# Rate spectrum behind a square-root transient

## Problem

After gate stress at 400 K, the threshold voltage of a model p-GaN gate transistor recovers as

$$
\Delta V(t)=\Delta V_0\,\varphi(t),\qquad \varphi(t)=e^{-\sqrt{t/t_0}},\qquad t\ge 0 .
$$

Here $\Delta V(t)=V_{\rm th}(t)-V_{\rm th}(\infty)$, and $t=0$ is the end of the stress.

**Data**

- Time scale: $t_0=$ 1 s.
- Initial shift: $\Delta V_0=$ 0.5 V.
- Attempt rate, assumed common to all traps: $\nu=$ 10¹² s⁻¹.

**Premises**

- Traps emit independently, by first-order kinetics, without recapture.
- The threshold shift is linear in the trapped charge.
- The temperature is constant. A trap with activation energy $E$ emits at the rate $k=\nu e^{-E/k_BT}$.

**Convention.** $g(k)\,dk$ is the fraction of the *initial shift* due to traps with rates between $k$ and $k+dk$. It equals the fraction of traps if each trap contributes the same shift.

**Tasks**

1. Find $g(k)$ such that $\varphi(t)=\int_0^\infty g(k)e^{-kt}dk$.
2. Find the part of the shift held by traps slower than a chosen rate. Evaluate it at 0.1, 1, 10 and 100 s⁻¹.
3. Find the mean time constant and the mean rate.
4. Convert the rate spectrum into an energy spectrum. Give its peak and the interval that holds the central 4/5 of the shift.
5. Impose $E\ge0$. What happens to the transient and to the mean rate?

## Solution

### 1. The rate density

Start from an integral with a parameter $b>0$:

$$
J=\int_0^\infty e^{-(u-b/u)^2}du .
$$

The substitution $u\to b/u$ leaves the exponent unchanged and turns $du$ into $(b/u^2)\,du$. Average the two forms, then set $w=u-b/u$, which runs from $-\infty$ to $\infty$:

$$
J=\frac12\int_0^\infty\left(1+\frac{b}{u^2}\right)e^{-(u-b/u)^2}du
=\frac12\int_{-\infty}^{\infty}e^{-w^2}dw=\frac{\sqrt\pi}{2}.
$$

Since $(u-b/u)^2=u^2+b^2/u^2-2b$, this gives

$$
e^{-2b}=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2}\,e^{-b^2/u^2}\,du .
$$

Choose $b=\tfrac12\sqrt{t/t_0}$. The left side becomes $\varphi(t)$, and the last exponent becomes

$$
\frac{b^2}{u^2}=\frac{t}{4t_0u^2}=kt,\qquad k=\frac{1}{4t_0u^2}.
$$

The transient is therefore a sum of exponentials, labelled by $u$ with weight $(2/\sqrt\pi)e^{-u^2}du$. At $t=0$ the weight integrates to 1, as required.

Change the label from $u$ to $k$:

$$
u=\frac{1}{2\sqrt{kt_0}},\qquad \left|\frac{du}{dk}\right|=\frac{1}{4\sqrt{t_0}\,k^{3/2}} .
$$

Result:

$$
\boxed{\,g(k)=\frac{1}{2\sqrt{\pi t_0}\,k^{3/2}}\;e^{-1/(4kt_0)}\,}
$$

- Unit: $t_0^{-1/2}k^{-3/2}$ is s$^{-1/2}$ s$^{3/2}$ = s, so $g\,dk$ is a pure number.
- Sign: $g>0$ for every $k>0$, so the net contribution at every rate has the same sign as $\Delta V_0$.
- Uniqueness: a finite measure on $k\ge0$ is determined by its Laplace transform. No other spectrum gives this transient under the premises.

### 2. Shift held by slow traps

Rates below $K$ correspond to $u>1/(2\sqrt{Kt_0})$. Hence

$$
\Phi(K)=\int_0^K g\,dk=\frac{2}{\sqrt\pi}\int_{1/(2\sqrt{Kt_0})}^{\infty}e^{-u^2}du
=\operatorname{erfc}\!\left(\frac{1}{2\sqrt{Kt_0}}\right).
$$

The energy in the last column is $E(K)=k_BT\ln(\nu/K)$, with $k_BT=$ 34.5 meV.

| $K$ (s⁻¹) | $\Phi(K)$ | $\Delta V_0\Phi(K)$ (mV) | $E(K)$ (eV) |
|---|---|---|---|
| 0.1 | 0.0253 | 12.7 | 1.03 |
| 1 | 0.480 | 240 | 0.952 |
| 10 | 0.823 | 412 | 0.873 |
| 100 | 0.944 | 472 | 0.794 |

The third column refers to $t=0$. It is not the shift left at $t=1/K$: at $t=$ 10 s the remaining shift is $\Delta V_0e^{-\sqrt{t/t_0}}=$ 21.2 mV, to which traps on both sides of $K=1/t$ contribute.

The median rate follows from $\Phi(k_{50})=1/2$: $k_{50}=$ 1.10 s⁻¹.

### 3. Mean time constant and mean rate

**Mean time constant.** With $\tau=1/k=4t_0u^2$,

$$
\langle\tau\rangle=4t_0\,\frac{2}{\sqrt\pi}\int_0^\infty u^2e^{-u^2}du=4t_0\cdot\frac12=2t_0 .
$$

The area under the transient gives the same value. Put $t=t_0v^2$:

$$
\int_0^\infty\varphi\,dt=2t_0\int_0^\infty v\,e^{-v}dv=2t_0 .
$$

Numbers: $\langle\tau\rangle=$ 2 s, and the area under $\Delta V(t)$ is 1 V s.

**Mean rate.** Integrate up to a finite rate $K$ first. Let $x=kt_0$ and $X=Kt_0$. Integration by parts gives

$$
M(K)=\int_0^K k\,g\,dk=\frac1{t_0}\int_0^X\frac{e^{-1/(4x)}}{2\sqrt{\pi x}}\,dx
=\frac1{t_0}\left[\sqrt{\frac X\pi}\,e^{-1/(4X)}-\frac12\operatorname{erfc}\frac{1}{2\sqrt X}\right].
$$

The second term in the bracket never exceeds $1/2$ in size, while the first grows without bound. So $M(K)\to\infty$: the mean rate diverges.

The transient shows the same divergence in its slope:

$$
-\frac{d\,\Delta V}{dt}=\frac{\Delta V_0}{2\sqrt{t_0t}}\;e^{-\sqrt{t/t_0}} .
$$

- At $t=$ 10 ms: 2.26 V/s.
- At $t=$ 0.1 ms: 24.8 V/s.

An "initial recovery rate" read from this transient thus depends on the time at which it is read. The mean time constant is finite and needs no such choice.

### 4. The energy spectrum

Let $G(E)\,dE$ be the fraction of the initial shift from energies between $E$ and $E+dE$. From $k=\nu e^{-E/k_BT}$ follows $|dk/dE|=k/k_BT$, so

$$
G(E)=\frac{k\,g(k)}{k_BT}=\frac{1}{k_BT}\,\frac{e^{-1/(4x)}}{2\sqrt{\pi x}},\qquad x=kt_0 .
$$

Peak condition:

$$
\frac{d}{d\ln x}\left(-\frac{1}{4x}-\frac12\ln x\right)=\frac1{4x}-\frac12=0
\quad\Rightarrow\quad x=\frac12 .
$$

The derivative changes from positive to negative there, so this is a maximum. The peak energy is

$$
E_p=k_BT\ln(2\nu t_0).
$$

With $y=(E-E_p)/k_BT$, that is $x=\tfrac12e^{-y}$, the spectrum takes the form

$$
G(E)=\frac{1}{\sqrt{2\pi}\,k_BT}\,\exp\!\left(\frac y2-\frac{e^{y}}2\right).
$$

- Shallow side ($y\to-\infty$): $G$ falls as $e^{y/2}$, an exponential tail with decay energy $2k_BT$.
- Deep side ($y\to+\infty$): the term $e^y/2$ cuts the spectrum off faster than any exponential in $y$.

Numbers for the model:

- $E_p=$ 0.976 eV.
- Peak height: $\Delta V_0G(E_p)=\Delta V_0e^{-1/2}/(\sqrt{2\pi}\,k_BT)=$ 3.51 V/eV.

**Central 4/5 of the shift.** Solve $\Phi(k_{10})=1/10$ and $\Phi(k_{90})=9/10$:

- $k_{10}=$ 0.185 s⁻¹, at $E=$ 1.01 eV.
- $k_{90}=$ 31.7 s⁻¹, at $E=$ 0.833 eV.

The width of the interval is

$$
E(k_{10})-E(k_{90})=k_BT\ln\frac{k_{90}}{k_{10}},
$$

which is 177 meV. Both rates scale as $1/t_0$, so the width depends on neither $t_0$ nor $\nu$. The positions do depend on the assumed $\nu$: a tenfold larger $\nu$ raises every energy by $k_BT\ln10=$ 79.4 meV.

A long tail on the shallow side and a steep drop on the deep side make the energy spectrum $\Delta V_0G(E)$ lopsided. It is plotted for $T=$ 400 K, $t_0=$ 1 s, $\Delta V_0=$ 0.5 V and the assumed $\nu=$ 10¹² s⁻¹. The vertical lines bound the central 4/5 of the shift; the peak lies much closer to the deep bound than to the shallow one.

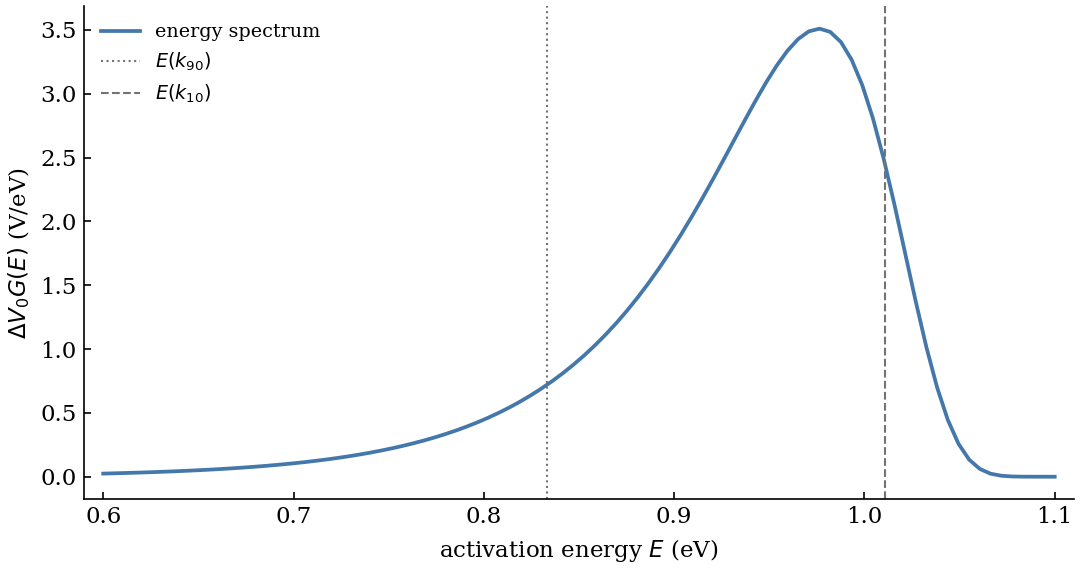

### 5. Imposing $E\ge0$

The condition $E\ge0$ means $k\le\nu$. The density $g$ has a part above $\nu$, with weight

$$
\varepsilon=1-\Phi(\nu)=\operatorname{erf}\!\left(\frac{1}{2\sqrt{\nu t_0}}\right),
$$

here $\varepsilon=$ 5.64 × 10⁻⁷. Remove this part and renormalise the rest:

$$
\varphi_\nu(t)=\frac{\varphi(t)-r(t)}{1-\varepsilon},\qquad r(t)=\int_\nu^\infty g\,e^{-kt}dk .
$$

**Transient.** The change is

$$
\varphi_\nu-\varphi=\frac{\varepsilon\varphi-r}{1-\varepsilon}.
$$

Both $\varepsilon\varphi$ and $r$ lie between 0 and $\varepsilon$, so

$$
|\varphi_\nu-\varphi|\le\frac{\varepsilon}{1-\varepsilon}\quad\text{for all }t\ge0 .
$$

In voltage, the two transients differ by at most 0.282 µV.

**Mean rate.** It is now finite:

$$
\langle k\rangle_\nu=\frac{M(\nu)}{1-\varepsilon},
$$

which is 5.64 × 10⁵ s⁻¹. A change of the transient within the above bound has turned an infinite mean rate into a finite one, whose value is set by the assumed $\nu$ together with $t_0$.

## Answers

- $g(k)=e^{-1/(4kt_0)}/(2\sqrt{\pi t_0}\,k^{3/2})$, normalised to 1.
- Mean time constant $2t_0=$ 2 s; the mean rate diverges for the untruncated spectrum.
- Energy peak at 0.976 eV; central 4/5 of the shift between 0.833 and 1.01 eV, for the assumed attempt rate.
- With $E\ge0$ imposed, the mean rate is 5.64 × 10⁵ s⁻¹.